\section*{Rise time of a charge pump driving a capacitive array load}

\textbf{Problem.} An ideal $N$-stage charge pump with stage capacitance $C$, clock frequency $f$ and supply voltage $V_{DD}$ charges a load capacitance $C_L$. Find the time that the output needs to rise from $V_{DD}$ to a target $V$, and show how the capacitors of the pump enter this time when $C_L\gg NC$. Evaluate the result for a NOR word-line reservoir capacitor that is recharged after standby.

\subsection*{1. Premises and conventions}

\textbf{P1 (circuit).} The nodes are numbered from $0$ to $N+1$. Node $0$ is the supply, held at $V_{DD}$. Node $k$, with $1\le k\le N$, is the top plate of a linear capacitor $C$ whose bottom plate is driven by a clock. Node $N+1$ is the output, connected to ground through the linear capacitor $C_L$. Switch $j$, with $0\le j\le N$, lies between nodes $j$ and $j+1$.

\textbf{P2 (timing).} Half-cycle $m$ ends at the time $m/(2f)$. During it the clock of stage $k$ is high, at $V_{DD}$, if $m+N-k$ is even, and low, at zero, otherwise. Switch $j$ is closed if $m+N-j$ is even, and open otherwise. All switches are open while the clocks change level.

\textbf{P3 (ideal elements).} A closed switch has no voltage drop, and the charge sharing through it is complete by the end of the half-cycle. An open switch passes no charge. There is no stray capacitance, no leakage and no load current. The supply and the clock drivers are ideal voltage sources.

\textbf{P4 (initial state).} Up to $t=0$ the clocks and switches rest in the position $m=0$, and every node is at $V_{DD}$.

\textbf{P5 (rise time).} The target satisfies $V_{DD}<V<(N+1)V_{DD}$. Let $V_n$ be the output voltage after $n$ full cycles, at $t=n/f$. The rise time is $t_r=n_r/f$, where $n_r$ is the smallest $n$ with $V_n\ge V$.

We use the abbreviations
\begin{equation}
r=\frac{C}{C_L},\qquad \varepsilon=\frac{NC}{C_L},\qquad
\Lambda=\ln\frac{NV_{DD}}{(N+1)V_{DD}-V}.
\label{eq:abbr}
\end{equation}
By P5, $\Lambda$ is finite and positive. Parts 2 to 6 hold for any positive $\varepsilon$; the condition $\varepsilon\ll1$ enters in part 7.

\subsection*{2. Charge sharing in one half-cycle}

Let $v_k$ be the voltage across stage capacitor $k$, top plate minus bottom plate, and let $V_{\rm out}$ be the output voltage. Node $k$ is at $v_k$ when its clock is low and at $v_k+V_{DD}$ when its clock is high. A clock edge leaves $v_k$ unchanged, because the open switches isolate the charge of the top plate. By P2, a high stage is then joined to the next node and a low stage to the preceding node. A prime marks a value at the end of the half-cycle.

Switch $0$ joins the low first stage to the supply, so $v_1'=V_{DD}$. An inner switch, $1\le j\le N-1$, joins the high stage $j$ to the low stage $j+1$. The two node voltages become equal and the sum of the two top-plate charges is conserved:
\begin{equation}
v_j'+V_{DD}=v_{j+1}',\qquad v_j'+v_{j+1}'=v_j+v_{j+1}.
\label{eq:inner}
\end{equation}
Switch $N$ joins the high last stage to the load, and the same two conditions read
\begin{equation}
v_N'+V_{DD}=V_{\rm out}',\qquad Cv_N'+C_LV_{\rm out}'=Cv_N+C_LV_{\rm out}.
\label{eq:last}
\end{equation}
No charge moves through any switch when $v_k=kV_{DD}$ and $V_{\rm out}=(N+1)V_{DD}$. We measure the state by its deficits from these values,
\begin{equation}
u_k=kV_{DD}-v_k\quad(1\le k\le N),\qquad u_{N+1}=(N+1)V_{DD}-V_{\rm out}.
\end{equation}
Substitution into \eqref{eq:inner} and \eqref{eq:last} removes $V_{DD}$. The three kinds of switch act as
\begin{equation}
u_1'=0,\qquad u_j'=u_{j+1}'=\frac{u_j+u_{j+1}}{2},\qquad
u_N'=u_{N+1}'=\frac{ru_N+u_{N+1}}{1+r}.
\label{eq:avg}
\end{equation}
Thus a switch between two capacitors replaces their deficits by the mean weighted with the capacitances, and the supply resets the first deficit to zero.

Let $y_j(m)$ be the common deficit on the two sides of switch $j$ at the end of a half-cycle $m$ in which that switch is closed. In the preceding half-cycle, stage $j$ was attached to switch $j-1$ and stage $j+1$ to switch $j+1$. The load is isolated in the odd half-cycles, so it still carries the deficit that it received two half-cycles earlier. Therefore \eqref{eq:avg} becomes
\begin{equation}
y_0(m)=0,\qquad y_j(m)=\frac{y_{j-1}(m-1)+y_{j+1}(m-1)}{2}\quad(1\le j\le N-1),
\label{eq:bulk}
\end{equation}
\begin{equation}
(1+r)\,y_N(m)=r\,y_{N-1}(m-1)+y_N(m-2).
\label{eq:end}
\end{equation}
The quantity sought is the output deficit after $n$ cycles,
\begin{equation}
w_n=y_N(2n)=(N+1)V_{DD}-V_n .
\end{equation}

\subsection*{3. Output resistance and first cycle}

Suppose for this paragraph that the output is held at a fixed deficit $w$. In a periodic state, \eqref{eq:bulk} makes each $y_j$ the mean of its neighbours, so the profile is linear: $y_j=jw/N$. In each cycle the deficit of the last stage rises from $y_{N-1}$ to $y_N$ while it feeds the output, so it delivers the charge $Cw/N$. The mean output current is $fCw/N$. This is the current of a source of voltage $(N+1)V_{DD}$ behind the resistance
\begin{equation}
R=\frac{N}{fC}.
\label{eq:R}
\end{equation}

Now return to the capacitive load and to the initial state P4. A high stage $j$ has both plates at $V_{DD}$, so $v_j=0$ and $u_j=jV_{DD}$. A low stage $j+1$ has $v_{j+1}=V_{DD}$, so $u_{j+1}=jV_{DD}$. The output has the deficit $NV_{DD}$. For all switches closed at $m=0$ this gives
\begin{equation}
y_j(0)=jV_{DD},\qquad w_0=NV_{DD}.
\label{eq:init}
\end{equation}
The initial profile is linear, and \eqref{eq:bulk} reproduces a linear profile. Hence $y_j(1)=jV_{DD}$, and $y_j(2)=jV_{DD}$ for $j<N$. At the output, \eqref{eq:end} gives $(1+r)y_N(2)=r(N-1)V_{DD}+NV_{DD}$. The whole change of the state in the first cycle is therefore
\begin{equation}
y_N(0)-y_N(2)=\frac{r}{1+r}V_{DD}=\frac{C\,V_{DD}}{C+C_L}.
\label{eq:first}
\end{equation}

\subsection*{4. Modes of the pump with its load}

At the end of a full cycle the state is fixed by the values $y_j$ with $j$ in the set $J$ of the positive numbers among $N,N-2,N-4,\dots$. This set has $M$ members, with $M=N/2$ for even $N$ and $M=(N+1)/2$ for odd $N$. One cycle acts on these $M$ values as a linear map $G$. To find its eigenvectors we try
\begin{equation}
y_j(m)=(\cos\theta)^m\sin j\theta,\qquad 0<\theta<\frac{\pi}{2}.
\label{eq:trial}
\end{equation}
This form vanishes at $j=0$. It satisfies \eqref{eq:bulk} for every $\theta$, because $\sin(j-1)\theta+\sin(j+1)\theta=2\cos\theta\sin j\theta$. Inserting it into \eqref{eq:end} and dividing by $(\cos\theta)^{m-2}$ gives
\begin{equation}
(1+r)\cos^2\theta\,\sin N\theta=r\cos\theta\,\sin(N-1)\theta+\sin N\theta .
\end{equation}
With $\sin(N-1)\theta=\sin N\theta\cos\theta-\cos N\theta\sin\theta$, the terms $r\cos^2\theta\sin N\theta$ cancel. What remains is $r\cos\theta\sin\theta\cos N\theta=\sin^2\theta\sin N\theta$, that is,
\begin{equation}
\tan\theta\,\tan N\theta=r=\frac{C}{C_L}.
\label{eq:char}
\end{equation}

Consider the intervals $p\pi/N<\theta<(p+\tfrac12)\pi/N$ for $p=0,\dots,M-1$. They lie below $\pi/2$, since $2M-1\le N$. In each of them both tangents are positive and increasing, and their product rises from zero to infinity. Each interval therefore contains one root $\theta_p$, and $\sin N\theta_p\ne0$ there. The vector $\phi_p$ with the components $\sin j\theta_p$, $j\in J$, is thus a nonzero eigenvector:
\begin{equation}
G\phi_p=\cos^2\theta_p\;\phi_p .
\end{equation}
The $M$ eigenvalues are distinct, so these $M$ vectors form a basis. Mode $p$ decays in $n$ cycles by the factor $\cos^{2n}\theta_p=e^{-n/(f\tau_p)}$, with the time constant
\begin{equation}
\tau_p=\frac{1}{-f\ln\cos^2\theta_p}.
\label{eq:taup}
\end{equation}
The smallest root, $\theta_0$, belongs to the longest time constant, $\tau_0$.

\subsection*{5. Amplitudes of the modes}

\textbf{Orthogonality.} For two lists of deficits $a$ and $b$ define the scalar product
\begin{equation}
\langle a,b\rangle=C\sum_{k=1}^{N}a_kb_k+C_L\,a_{N+1}b_{N+1}.
\end{equation}
Let $Q$ be the map of an odd half-cycle and $P$ that of an even one, so that $G=PQ$. By \eqref{eq:avg}, a joined pair with the capacitances $C_1$ and $C_2$ contributes to $\langle a,Pb\rangle$ or $\langle a,Qb\rangle$ a term of the form $(C_1a_1+C_2a_2)(C_1b_1+C_2b_2)/(C_1+C_2)$. A stage joined to the supply contributes zero, and the isolated load contributes $C_La_{N+1}b_{N+1}$. Each of these terms is symmetric in $a$ and $b$, so $P$ and $Q$ are symmetric maps.

States at the end of a cycle satisfy $Pa=a$ and $Pb=b$, because a second averaging changes nothing. For such states
\begin{equation}
\langle a,Gb\rangle=\langle Pa,Qb\rangle=\langle a,Qb\rangle=\langle Qa,Pb\rangle=\langle Ga,b\rangle .
\end{equation}
So $G$ is symmetric, and its eigenvectors, which have distinct eigenvalues, are orthogonal. On these states the joined capacitors have equal deficits, and the scalar product reduces to
\begin{equation}
\langle a,b\rangle=2C\sum_{j\in J}a_jb_j+(C_L-C)\,a_Nb_N .
\label{eq:prod}
\end{equation}
Here each inner pair has the weight $2C$, and the pair at the output has the total weight $C+C_L$.

\textbf{Norm of a mode.} Write $\theta$ for $\theta_p$. Since $\sin^2j\theta$ is even in $j$ and zero at $j=0$, twice its sum over $J$ equals its sum over $j=N,N-2,\dots,-N$. Using $\sin^2x=(1-\cos2x)/2$ and summing the geometric series for the cosines,
\begin{equation}
2\sum_{j\in J}\sin^2j\theta=\frac{N+1}{2}-\frac{\sin2(N+1)\theta}{2\sin2\theta}
=\frac N2-\frac12\sin2N\theta\,\cot2\theta+\sin^2N\theta .
\end{equation}
In \eqref{eq:prod} the last term cancels against $-C\sin^2N\theta$. By \eqref{eq:char}, $C_L=C\cot\theta\cot N\theta$, so $C_L\sin^2N\theta=\tfrac12C\cot\theta\sin2N\theta$. With $\cot\theta-\cot2\theta=1/\sin2\theta$ we obtain
\begin{equation}
\langle\phi_p,\phi_p\rangle=\frac C2\left(N+\frac{\sin2N\theta_p}{\sin2\theta_p}\right).
\label{eq:norm}
\end{equation}

\textbf{Projection of the initial state.} Let $u^0$ be the state \eqref{eq:init}. By \eqref{eq:first}, the difference $u^0-Gu^0$ has a single nonzero component, at $j=N$, where the weight is $C+C_L$. Hence $\langle u^0-Gu^0,\phi_p\rangle=CV_{DD}\sin N\theta_p$. By the symmetry of $G$, the same product equals $(1-\cos^2\theta_p)\langle u^0,\phi_p\rangle$. Therefore
\begin{equation}
\langle u^0,\phi_p\rangle=\frac{CV_{DD}\sin N\theta_p}{\sin^2\theta_p}.
\label{eq:proj}
\end{equation}

\textbf{Output waveform.} The coefficient of $\phi_p$ in $u^0$ is the ratio of \eqref{eq:proj} to \eqref{eq:norm}. We apply $G$ to this expansion $n$ times, take the component $j=N$ and divide by $w_0=NV_{DD}$:
\begin{equation}
\frac{w_n}{w_0}=\sum_{p=0}^{M-1}A_p\,e^{-n/(f\tau_p)},
\label{eq:wave}
\end{equation}
\begin{equation}
A_p=\frac{C\sin^2N\theta_p}{N\sin^2\theta_p\,\langle\phi_p,\phi_p\rangle}
=\frac{2\sin^2N\theta_p}{N\sin^2\theta_p\,\left(N+\sin2N\theta_p/\sin2\theta_p\right)} .
\label{eq:amp}
\end{equation}
The first form shows that every $A_p$ is positive. Setting $n=0$ in \eqref{eq:wave} shows that the $A_p$ add up to one. It follows that $V_n$ increases in every cycle and tends to $(N+1)V_{DD}$, so each target allowed by P5 is reached.

\subsection*{6. Bounds on the rise time}

Dropping the positive terms with $p\ge1$ lowers the sum \eqref{eq:wave}. Replacing each $\tau_p$ by the longest time constant $\tau_0$ raises it, or leaves it unchanged if $M=1$. Thus
\begin{equation}
A_0\,e^{-n/(f\tau_0)}\le\frac{w_n}{w_0}\le e^{-n/(f\tau_0)} .
\label{eq:sandwich}
\end{equation}
By \eqref{eq:abbr}, the condition $V_n\ge V$ is the same as $w_n/w_0\le e^{-\Lambda}$. It is met at $n=n_r$, so the left inequality gives $n_r\ge f\tau_0(\Lambda+\ln A_0)$. It is not met at $n=n_r-1$, so the right inequality gives $n_r-1<f\tau_0\Lambda$. Together,
\begin{equation}
\tau_0\,(\Lambda+\ln A_0)\le t_r<\tau_0\,\Lambda+\frac1f .
\label{eq:bounds}
\end{equation}
The problem is now reduced to finding the time constant and the amplitude of the slowest mode.

\subsection*{7. Large load}

Let $\varepsilon\ll1$ at fixed $N$, and put $s=\theta_0^2$. Since $\tan x>x$ for $0<x<\pi/2$, equation \eqref{eq:char} gives $Ns<r$, or $N^2s<\varepsilon$. Both $\theta_0$ and $N\theta_0$ are therefore small, and we may expand in them.

\textbf{Time constant.} With $\cot x=1/x-x/3-x^3/45+O(x^5)$, equation \eqref{eq:char} becomes
\begin{equation}
\frac{NC_L}{C}=N\cot\theta_0\cot N\theta_0
=\frac1s-\frac{N^2+1}{3}-\frac{N^4-5N^2+1}{45}\,s+O(s^2).
\label{eq:exp1}
\end{equation}
The left side equals $N^2/\varepsilon$, so $s=\varepsilon/N^2+O(\varepsilon^2)$. With $-\ln\cos^2\theta_0=s+s^2/6+2s^3/45+O(s^4)$, equation \eqref{eq:taup} becomes
\begin{equation}
f\tau_0=\frac1s-\frac16-\frac{s}{60}+O(s^2).
\label{eq:exp2}
\end{equation}
Subtracting \eqref{eq:exp1} from \eqref{eq:exp2} eliminates $1/s$:
\begin{equation}
f\tau_0=\frac{NC_L}{C}+\frac{N^2}{3}+\frac16+\frac{4N^4-20N^2+1}{180}\,s+O(s^2).
\end{equation}
We divide by $f$ and take out the resistance \eqref{eq:R}. The first three terms define a time constant $\tau$ and an equivalent pump capacitance $C_P$,
\begin{equation}
\tau=R\,(C_L+C_P),\qquad C_P=\frac{NC}{3}+\frac{C}{6N},
\label{eq:tau}
\end{equation}
and the fourth term gives the remainder,
\begin{equation}
\tau_0=\tau+RC_L\left[\frac{4N^4-20N^2+1}{180N^4}\,\varepsilon^2+O(\varepsilon^3)\right].
\label{eq:rem}
\end{equation}

\textbf{Amplitude.} The term $RC_P$ is of first order in $\varepsilon$ relative to $RC_L$. A first-order term in $A_0$ would enter \eqref{eq:bounds} at the same order, so $A_0$ has to be expanded as well. Define
\begin{equation}
S(\theta)=\frac{\sin N\theta}{N\sin\theta}
=1-\frac{N^2-1}{6}\,\theta^2+\frac{(N^2-1)(3N^2-7)}{360}\,\theta^4+O(\theta^6).
\end{equation}
By \eqref{eq:amp}, $A_0$ is the ratio of $S(\theta_0)^2$ to $[1+S(2\theta_0)]/2$. These two quantities are
\begin{equation}
S(\theta_0)^2=1-\frac{N^2-1}{3}\,s+\frac{(N^2-1)(2N^2-3)}{45}\,s^2+O(s^3),
\end{equation}
\begin{equation}
\frac{1+S(2\theta_0)}{2}=1-\frac{N^2-1}{3}\,s+\frac{(N^2-1)(3N^2-7)}{45}\,s^2+O(s^3).
\end{equation}
The terms linear in $s$ are equal and cancel in the ratio, which leaves
\begin{equation}
A_0=1-\frac{(N^2-1)(N^2-4)}{45N^4}\,\varepsilon^2+O(\varepsilon^3).
\label{eq:A0}
\end{equation}
For the initial state P4, the faster modes together thus carry a weight of at most second order in $\varepsilon$.

\textbf{Result.} Insert \eqref{eq:rem} and \eqref{eq:A0} into \eqref{eq:sandwich}. Through first order in $\varepsilon$, in both the amplitude and the time constant, the output at the times $t=n/f$ is
\begin{equation}
V_{\rm out}(t)=(N+1)V_{DD}-NV_{DD}\,e^{-t/\tau}.
\label{eq:single}
\end{equation}
Likewise \eqref{eq:bounds} gives $t_r=\tau\Lambda+\delta$ with $0\le\delta<1/f$, up to a remainder of order $\varepsilon^2RC_L(1+\Lambda)$. The term $\delta$ is the rounding to a whole number of cycles. Apart from this rounding and this remainder,
\begin{equation}
t_r\simeq\frac{N}{fC}\left(C_L+\frac{NC}{3}+\frac{C}{6N}\right)\ln\frac{NV_{DD}}{(N+1)V_{DD}-V}.
\label{eq:full}
\end{equation}
The term $C/(6N)$ contributes the time $\Lambda/(6f)$, which is less than one clock period when $\Lambda<6$. Leaving it out, we obtain under P1 to P5 and for $C_L\gg NC$
\begin{equation}
\boxed{\,t_r\simeq\frac{N}{fC}\left(C_L+\frac{NC}{3}\right)\ln\frac{NV_{DD}}{(N+1)V_{DD}-V}\,}
\label{eq:result}
\end{equation}
The pump acts as a source $(N+1)V_{DD}$ behind the resistance $N/(fC)$, with an added load $C_P$. By \eqref{eq:tau} this load is the fraction $1/3+1/(6N^2)$ of the total pump capacitance $NC$. The fraction is $1/2$ for one stage and $3/8$ for two, and it tends to $1/3$ as $N$ grows. The added load $NC/3$ lengthens the rise by $N^2\Lambda/(3f)$, a time that depends on neither $C$ nor $C_L$.

\subsection*{8. Check, and origin of the factor one third}

The area under a decaying exponential of unit initial height equals its time constant. We therefore compute the area $\bar\tau$ under the points $w_n/w_0$ joined by straight lines, without any expansion in $\varepsilon$. Summing the geometric series in \eqref{eq:wave},
\begin{equation}
f\bar\tau=\sum_{n=0}^{\infty}\frac{w_n}{w_0}-\frac12=\sum_{p}\frac{A_p}{\sin^2\theta_p}-\frac12 .
\end{equation}
Because the modes are orthogonal and complete, \eqref{eq:proj} and \eqref{eq:amp} give
\begin{equation}
\langle u^0,u^0\rangle=\sum_p\frac{\langle u^0,\phi_p\rangle^2}{\langle\phi_p,\phi_p\rangle}
=NCV_{DD}^2\sum_p\frac{A_p}{\sin^2\theta_p}.
\end{equation}
The same norm follows directly from \eqref{eq:init} and \eqref{eq:prod}, with $2\sum_{j\in J}j^2=N(N+1)(N+2)/3$:
\begin{equation}
\langle u^0,u^0\rangle=N^2V_{DD}^2\left(C_L+\frac{N^2+2}{3N}\,C\right).
\end{equation}
Comparing the two expressions,
\begin{equation}
f\bar\tau=\frac{NC_L}{C}+\frac{N^2+2}{3}-\frac12=\frac{NC_L}{C}+\frac{N^2}{3}+\frac16 .
\end{equation}
Hence $\bar\tau=R(C_L+C_P)$ for any ratio of load to pump capacitance, in agreement with \eqref{eq:tau}. This form also shows where the one third comes from. In the linear profile, the capacitors at switch $j$ carry the fraction $j/N$ of the output deficit, so they enter the norm with the weight $(j/N)^2$. For large $N$ the mean of this weight along the chain tends to $\int_0^1x^2\,dx=1/3$.

\subsection*{9. Numerical illustration: a NOR word-line reservoir after standby}

The supply is $V_{DD}=1.8$~V and the word-line target is $V=5$~V. The model pump has the assumed parameters $N=4$, $C=10$~pF and $f=20$~MHz, and the reservoir has the assumed capacitance $C_L=200$~pF. We take the reservoir and all pump nodes to be at $V_{DD}$ at the end of standby, as in P4, and the word lines to draw no current during the recovery, as in P3. The values below are those of this model.

The output tends to $(N+1)V_{DD}=9.0$~V, which lies above the target, and the expansion parameter is $\varepsilon=0.20$. The initial deficit is 7.2~V and the deficit at the target is 4.0~V. The factors of \eqref{eq:result} are
\begin{equation}
R=20\ \mathrm{k\Omega},\qquad
\frac{NC}{3}=13.3\ \mathrm{pF},\qquad
\Lambda=0.5878,
\end{equation}
and their combination is the recovery time
\begin{equation}
t_r\simeq R\left(C_L+\frac{NC}{3}\right)\Lambda=2.51\ \mu\mathrm{s}.
\end{equation}
This is 50.16 clock periods of 50~ns each. The term $C/(6N)=0.417$~pF of \eqref{eq:full} adds 4.9~ns and gives $\tau=4.275\ \mu$s.

To test these values we solve \eqref{eq:char} numerically. The smallest root is $\theta_0=0.1080$, for which \eqref{eq:taup} and \eqref{eq:amp} give $\tau_0=4.277\ \mu$s and $A_0=0.99943$. The one other mode has the time constant $\tau_1=69.7$~ns. The bounds \eqref{eq:bounds} become
\begin{equation}
50.23\le n_r<51.28,
\end{equation}
and the single integer in this range is $n_r=51$.

The same count follows from stepping through the cycles. For four stages, two applications of \eqref{eq:bulk} and one of \eqref{eq:end} give the map of a full cycle,
\begin{equation}
y_2\to\frac{y_2}{2}+\frac{y_4}{4},\qquad
y_4\to\frac{r\,y_2+(2+r)\,y_4}{2(1+r)},
\label{eq:four}
\end{equation}
with the old values on the right sides, $r=0.050$, and the start $y_2=2V_{DD}$, $y_4=4V_{DD}$. The table compares the output $5V_{DD}-y_4$ from this map with the single exponential \eqref{eq:single}.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $t$ ($\mu$s) & $V_n$ from \eqref{eq:four} (V) & $V_{\rm out}$ from \eqref{eq:single} (V)\\
\hline
1 & 0.05 & 1.886 & 1.884\\
8 & 0.40 & 2.446 & 2.443\\
16 & 0.80 & 3.032 & 3.029\\
32 & 1.60 & 4.050 & 4.048\\
50 & 2.50 & 4.989 & 4.988\\
51 & 2.55 & 5.036 & 5.035\\
\hline
\end{tabular}
\end{center}

The model reservoir passes 5~V in cycle 51, so $t_r=2.55\ \mu$s, within one clock period of the value 2.51~$\mu$s from \eqref{eq:result}. Leaving out the capacitance of the pump would give $RC_L\Lambda=2.35\ \mu$s, which is too short by more than three clock periods.

The figure compares the exact rise time, counted in whole cycles from \eqref{eq:wave}, with \eqref{eq:result} and with $RC_L\Lambda$ as the load $C_L$ varies, at fixed $N=4$, $C=10$~pF, $f=20$~MHz, $V_{DD}=1.8$~V and $V=5$~V. For these values \eqref{eq:result} follows the exact staircase to about one clock period, even where $C_L$ is smaller than $NC$. The estimate $RC_L\Lambda$ lies below \eqref{eq:result} by the constant time $N^2\Lambda/(3f)=0.16\ \mu$s, which is a growing fraction of the rise time as the load shrinks.

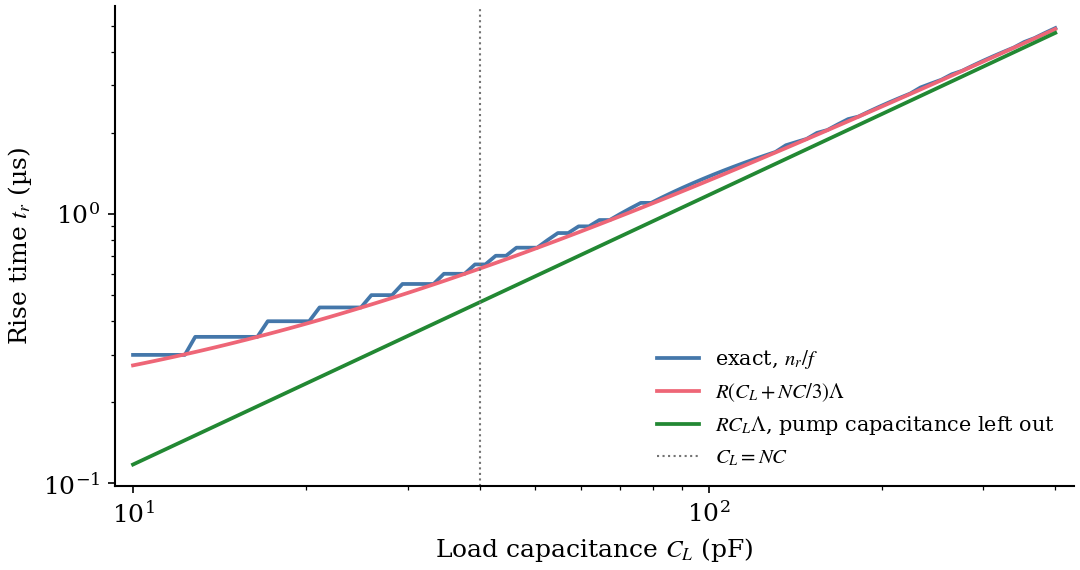

